# Shear stiffness in the scaling of melting with cohesion and bulk modulus

The lines annotated here are

$$l=\sqrt{\frac{E_{\rm coh}}{12\pi Br}},\qquad B\Omega=\frac{E_{\rm coh}}{9}\left(\frac rl\right)^2, \tag{1}$$

$$kT_m=\frac{x^2M(k\theta)^2r^2}{9\hbar^2}, \tag{2}$$

$$\theta^2\propto\frac{B\,\Omega^{1/3}}{M}\quad\Rightarrow\quad kT_m\propto B\Omega\propto E_{\rm coh}\left(\frac rl\right)^2. \tag{3}$$

Here $E_{\rm coh}>0$ is the cohesive energy per atom, $B$ the bulk modulus, $M$ the atomic mass, $k$ Boltzmann's constant and $\theta$ the Debye temperature. The radius $r$ is defined by the atomic volume, $\Omega=4\pi r^3/3$. At melting, the root-mean-square displacement of an atom, all three components included, is $xr$, with the same $x$ for every metal. The assumption examined is the constant hidden in the first proportionality of (3).

**Comment 1, on the 12π and the 9 in (1).** Let the energy per atom at radius $R$ be $E(R)=-E_{\rm coh}(1+a)e^{-a}$ with $a=(R-r)/l$. At $R=r$ the slope vanishes and the curvature is $E_{\rm coh}/l^2$. Since $d\Omega=4\pi r^2\,dr$,

$$B=\Omega\frac{d^2E}{d\Omega^2}=\frac{4\pi r^3}{3}\,\frac{E_{\rm coh}/l^2}{(4\pi r^2)^2}=\frac{E_{\rm coh}}{12\pi r l^2}.$$

Multiplication by $\Omega$ gives the second part of (1).

**Comment 2, on the 9 in (2).** Take a harmonic crystal of $N$ atoms with classical equipartition. Then $\langle u^2\rangle=(kT/NM)\sum 1/\omega^2$, summed over all modes. Let each of the three branches have $\omega=vq$ and fill a sphere of radius $q_D=(6\pi^2/\Omega)^{1/3}$. The average of $1/\omega^2$ over one branch is

$$\frac{3}{q_D^3}\int_0^{q_D}\frac{q^2\,dq}{v^2q^2}=\frac{3}{v^2q_D^2},\qquad\text{so}\qquad \langle u^2\rangle=\frac{3kT}{Mq_D^2}\sum_{i=1}^3\frac1{v_i^2}.$$

Define $k\theta=\hbar q_D\bar v$ with $1/\bar v^2=\frac13\sum_i 1/v_i^2$. This makes $\langle u^2\rangle=9\hbar^2kT/[M(k\theta)^2]$, and setting it equal to $x^2r^2$ gives (2).

**Comment 3, on where the assumption enters (3).** Line (3) needs $\bar v^2=cB/\rho$ with one constant $c$ for all metals, where $\rho=M/\Omega$. An isotropic solid with shear modulus $G$ has one longitudinal speed, $\rho v_l^2=B+\frac43G$, and two equal transverse speeds, $\rho v_t^2=G$. With $g=G/B$,

$$\sum_i\frac1{v_i^2}=\frac{\rho}{B}S(g),\qquad S(g)=\frac{1}{1+\frac43g}+\frac2g,\qquad c=\frac3{S(g)}.$$

The constant is therefore a function of $g$, and (3) assumes that all metals share one value of $g$.

**Comment 4, on the vanishing mass.** Inserting $\rho=M/\Omega$ and $rq_D=(9\pi/2)^{1/3}$ gives

$$kT_m=\left(\frac{9\pi}{2}\right)^{2/3}\frac{x^2}{3S(g)}\,B\Omega. \tag{4}$$

The mass cancels for any $g$. Dropping the assumption changes the coefficient of $B\Omega$ and brings no mass back.

**Comment 5, on the first correction.** Choose as reference an isotropic solid with Poisson ratio 1/4, for which $g_0=3/5$ and $S(g_0)=35/9$. Write $g=g_0(1+\delta)$. The logarithmic slope of $1/S$ at $g_0$ is

$$-\frac{g}{S}\frac{dS}{dg}=\frac1S\left[\frac{\frac43g}{(1+\frac43g)^2}+\frac2g\right]=\frac{9}{35}\left[\frac{20}{81}+\frac{10}{3}\right]=\frac{58}{63}.$$

Hence, to first order in $\delta$,

$$kT_m=\frac{3}{35}\left(\frac{9\pi}{2}\right)^{2/3}x^2B\Omega\left[1+\frac{58}{63}\,\delta\right]. \tag{5}$$

At fixed $B\Omega$, a one percent change of $G$ about the reference shifts $T_m$ by 0.92 percent.

**Comment 6, on which $G$ a cubic crystal supplies.** A cubic crystal has two shear moduli, $C'=(C_{11}-C_{12})/2$ and $C_{44}$, besides $B=(C_{11}+2C_{12})/3$. For propagation direction $\mathbf n$, the three values of $\rho v^2$ are the eigenvalues of the Christoffel matrix

$$\Gamma_{ii}=C_{44}+(C_{11}-C_{44})n_i^2,\qquad \Gamma_{ij}=(C_{12}+C_{44})n_in_j\quad(i\ne j).$$

So $S$ becomes $B\langle{\rm tr}\,\Gamma^{-1}\rangle$, averaged over directions. Around the isotropic matrix $\Gamma_0$, the first-order change of the trace is $-{\rm tr}(\Gamma_0^{-2}\,\delta\Gamma)$. It is linear in the elastic tensor, so its average needs just the orientation-averaged tensor. That averaging keeps the two contractions $C_{iijj}=9B$ and $C_{ijij}=3B+4C'+6C_{44}$. An isotropic tensor has $C_{ijij}=3B+10G$. Equating the two gives $G=(2C'+3C_{44})/5$, and with $C_0=3B/5$

$$\frac{58}{63}\,\delta=\frac{58}{63}\left[\frac25\left(\frac{C'}{C_0}-1\right)+\frac35\left(\frac{C_{44}}{C_0}-1\right)\right]. \tag{6}$$

**Comment 7, on the size in Ta and Mo.** The elastic constants are room-temperature values listed by D. N. Blaschke, and the harmonic model keeps them fixed up to melting. For Ta, $C_{11}$, $C_{12}$ and $C_{44}$ are 260.2, 154.4 and 82.55 GPa. For Mo, $C_{11}$ and $C_{12}$ are 463.7 and 157.8 GPa, and $C_{44}$ stays a variable.

| Quantity | Ta | Mo |
|---|---|---|
| $B$ (GPa) | 190 | 260 |
| $C'$ (GPa) | 52.9 | 153 |
| $C_0=3B/5$ (GPa) | 114 | 156 |
| $C'$ term of (6) | −0.197 | −0.00688 |
| $C_{44}$ term of (6) | −0.152 | $\frac{58}{105}(C_{44}/C_0-1)$ |

For Ta the two terms add up to −0.349. The first-order coefficient of $B\Omega$ is thus 0.651 times the reference coefficient. In Mo the $C'$ term is less than a twentieth of its size in Ta. By (6), Mo would share the factor of Ta if its $C_{44}$ were 59.4 GPa; any larger $C_{44}$ gives Mo the larger coefficient. One common constant in (3) therefore requires a particular relation between the shear moduli, which knowledge of $B$ does not provide.

**Comment 8, on the terms beyond first order.** Keeping the full function $S(g)$ with the averaged $G$ of Ta gives the factor $S(g_0)/S(g)=$ 0.644. Averaging ${\rm tr}\,\Gamma^{-1}$ numerically over all directions gives 0.630. The second number is the smaller one for a reason: the trace of the inverse is a convex function of a positive-definite matrix. Its average is therefore at least its value at the averaged matrix, so anisotropy at fixed $B$ and averaged $G$ cannot raise $T_m$ in this model.

**Comment 9, on a crystal close to shear instability.** Let $G\to0$ at fixed $B$ in the isotropic solid. Then $S\to2/g$, and (4) becomes

$$kT_m\to\left(\frac{9\pi}{2}\right)^{2/3}\frac{x^2}{6}\,G\Omega.$$

The bulk modulus has dropped out. A solid can resist compression strongly and still reach the Lindemann displacement at a low temperature, because the two transverse branches carry the large amplitudes.

The replacement of $S$ by $2/g$ is shown for the isotropic solid, with the coefficient of $B\Omega$ in (4) divided by its reference value and plotted against $g=G/B$ at fixed $x$. The full curve approaches the limiting line as $g\to0$ and touches the first-order line of (5) at $g_0=3/5$, lying below both elsewhere. At the averaged $G$ of Ta, where $g=$ 0.373, the first-order line is still close to the full curve, while the limiting line is clearly too high.

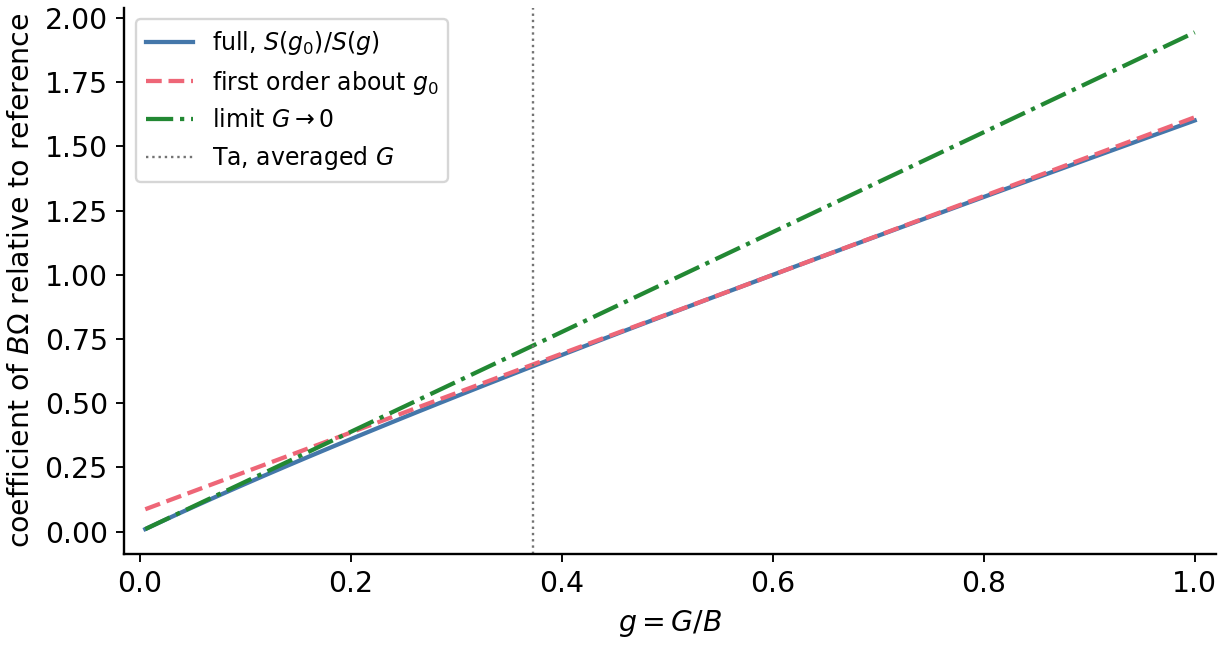

**Comment 10, on the fraction of the cohesive energy.** Combining (1) with the reference coefficient in (5) gives

$$\frac{kT_m}{E_{\rm coh}}=\frac{x^2}{105}\left(\frac{9\pi}{2}\right)^{2/3}\left(\frac rl\right)^2.$$

For a model metal with assumed $x=$ 0.15 and assumed $r/l=$ 5, this fraction is 0.0313. Giving the same model metal the elastic ratios $C'/B$ and $C_{44}/B$ of Ta, with the full directional average, lowers it to 0.0197. The cohesive energy, $r$ and $l$ are unchanged between the two numbers; the shear stiffness alone makes the difference.